## Appendix: Delayed onset of ionisation in the Paschen curve

### Where the assumption enters

Consider a plane gap of width $d$ at voltage $V$, with uniform field $E=V/d$ and gas pressure $p$ at a fixed temperature. The coordinate $z$ runs from the cathode at $z=0$ to the anode at $z=d$. Three premises are kept throughout:

- The ionisation coefficient is $\alpha=Ap\,\exp(-Bp/E)$, with constants $A$ and $B$.
- Each ion reaching the cathode releases $\gamma$ electrons on average, with $\gamma$ constant.
- Electrons are neither attached nor lost sideways.

The assumption under examination is that $\alpha$ applies from $z=0$ onward. The electron flux then grows from $\Gamma_c$ at the cathode to $\Gamma_c e^{\alpha d}$ at the anode. In the steady state the ion flux returning to the cathode is $\Gamma_c(e^{\alpha d}-1)$. A discharge that sustains itself without an external electron source therefore requires

$$\gamma\left(e^{\alpha d}-1\right)=1,\qquad \alpha d=L,\qquad L=\ln\left(1+\frac1\gamma\right).$$

Inserting $\alpha$ and $E=V/d$ gives the Paschen curve

$$V_0(pd)=\frac{B\,pd}{\ell},\qquad \ell=\ln\frac{A\,pd}{L},\qquad pd>\frac{L}{A}.$$

Its derivative with respect to $pd$ is $B(\ell-1)/\ell^2$, so the minimum lies at $\ell=1$:

$$(pd)_{0}=\frac{eL}{A},\qquad V_{0,\min}=\frac{eBL}{A},\qquad \frac Ep=B,$$

where $e$ is the base of natural logarithms.

### The corrected criterion

An electron that leaves the cathode at rest cannot ionise a ground-state molecule, itself taken at rest, until the field has given it at least the ionisation energy. Let ionisation therefore begin after a potential drop $U$, at the distance

$$\delta=\frac UE=\frac{Ud}{V}.$$

Beyond $\delta$ the coefficient $\alpha$ applies as before. Electrons released in the gas are assigned this coefficient at once, so the delay belongs to the cathode electrons.

The flux is now $\Gamma_c$ for $z<\delta$ and $\Gamma_c e^{\alpha(z-\delta)}$ for $z>\delta$. The number of ions produced per cathode electron is

$$\int_\delta^d \alpha e^{\alpha(z-\delta)}\,dz=e^{\alpha(d-\delta)}-1 .$$

Setting $\gamma$ times this number equal to 1 gives $\alpha(d-\delta)=L$, or

$$A\,pd\,\exp\left(-\frac{B\,pd}{V}\right)\left(1-\frac UV\right)=L .$$

The delay enters through the last factor on the left.

### First correction at fixed $pd$

Taking the logarithm and multiplying by $V$ gives

$$V\ell+V\ln\left(1-\frac UV\right)=B\,pd .$$

For $U\ll V$ the last logarithm is $-(U/V)-\frac{1}{2}(U/V)^2$ to second order in $U/V$. Solving successively for $V$, with $V_0\ell=B\,pd$, yields

$$V=V_0+\frac{U}{\ell}+\frac{U^2}{2B\,pd}+O(U^3).$$

The first correction is thus $U/\ell$. It equals $U$ at the uncorrected minimum, is smaller than $U$ to the right of it, where $\ell>1$, and is larger than $U$ to the left, where $0<\ell<1$. Relative to $V_0$ it is $U/(B\,pd)$, which falls as $pd$ rises.

### Shift of the minimum

The minimum can be found without expansion. Put $y=E/p$, so that $V=y\,pd$. The corrected criterion becomes linear in $pd$ and gives

$$pd=\frac LA e^{B/y}+\frac Uy,\qquad V=\frac{L}{A}\,y\,e^{B/y}+U .$$

At equal $E/p$, the delay raises the breakdown voltage by $U$. As $y$ increases from zero to infinity, $pd$ decreases steadily from infinity to $L/A$. Each $pd>L/A$ therefore has one breakdown voltage, and the left-hand limit of the curve is unchanged.

Differentiation gives

$$\frac{dV}{dy}=\frac LA e^{B/y}\left(1-\frac By\right),$$

which is negative for $y<B$ and positive for $y>B$. The minimum remains at $E/p=B$, while its coordinates become

$$V_{\min}=\frac{eBL}{A}+U,\qquad (pd)_{\min}=\frac{eL}{A}+\frac UB .$$

Both coordinates are multiplied by the same factor $1+\eta$, with

$$\eta=\frac{U}{V_{0,\min}}=\frac{AU}{eBL}.$$

### Size for a model of carbon dioxide between nickel electrodes

The gas and the cathode enter through $A$, $B$, $U$ and $\gamma$. All four are assumed here, so the results belong to the model gap and are not measured properties of carbon dioxide or nickel. The assumed values are $A=$ 15 Pa⁻¹ m⁻¹, $B=$ 350 V Pa⁻¹ m⁻¹, $U=$ 15 V and $\gamma=$ 0.01. They give $L=$ 4.62.

| Quantity at the minimum | Immediate onset | Delayed onset |
|---|---:|---:|
| Voltage (V) | 292.7 | 307.7 |
| $pd$ (Pa m) | 0.836 | 0.879 |
| Pressure for a gap of 1 cm (Pa) | 83.6 | 87.9 |

The correction is $\eta=$ 5.12 % in both voltage and $pd$. At the corrected minimum, the layer without ionisation is 0.487 mm thick in the gap of 1 cm.

The separation between the Paschen curves for immediate and delayed onset widens towards small $pd$. Both show the breakdown voltage against $pd$ at fixed $A=$ 15 Pa⁻¹ m⁻¹, $B=$ 350 V Pa⁻¹ m⁻¹ and $\gamma=$ 0.01, with $U=$ 15 V for the delayed onset. The marked minima show the shift to higher voltage and larger $pd$.

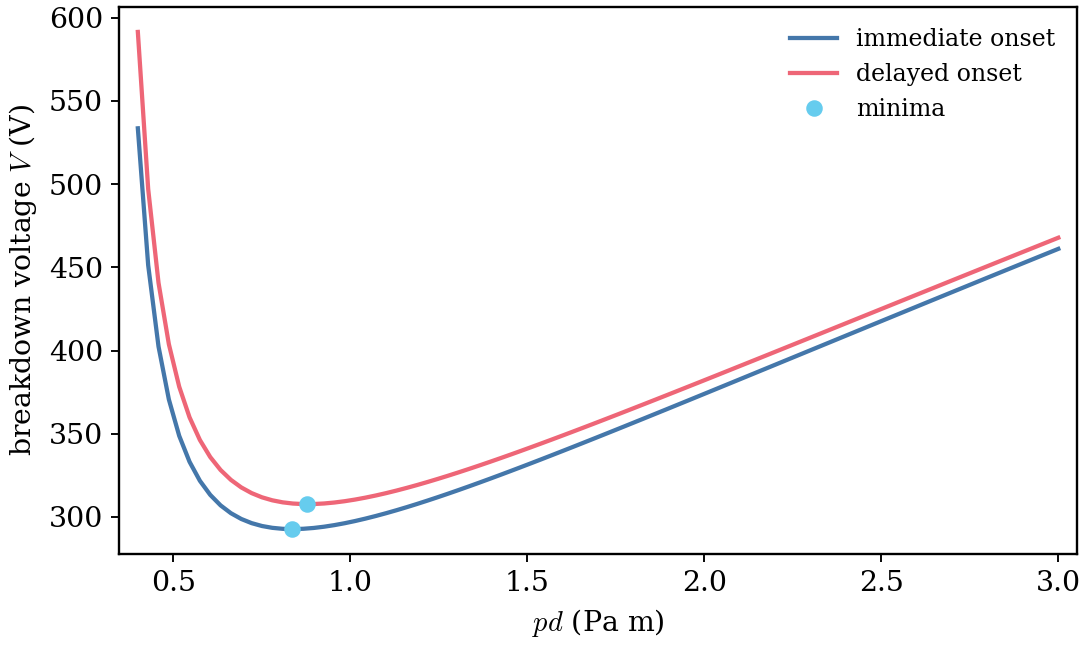

Away from the minimum, the first-order result can be compared with the numerical root of the corrected criterion. The first column gives $pd$ in units of the uncorrected position $eL/A$.

| $pd/(pd)_0$ | $V_0$ (V) | $V_0+U/\ell$ (V) | Root (V) |
|---:|---:|---:|---:|
| 0.5 | 477.0 | 525.9 | 526.6 |
| 1 | 292.7 | 307.7 | 308.1 |
| 2 | 345.8 | 354.6 | 354.8 |
| 5 | 560.9 | 566.6 | 566.7 |

Among these four points, the first-order result departs most from the root in the first row, by 0.71 V.

The relative shift of the minimum also depends on the assumed electron yield, because $\eta$ is inversely proportional to $L$. With the other parameters unchanged, an assumed $\gamma$ of 0.001 gives $\eta=$ 3.42 %, and an assumed $\gamma$ of 0.1 gives $\eta=$ 9.86 %. A larger yield lowers the uncorrected minimum voltage but leaves the added voltage $U$ unchanged, so the relative correction grows.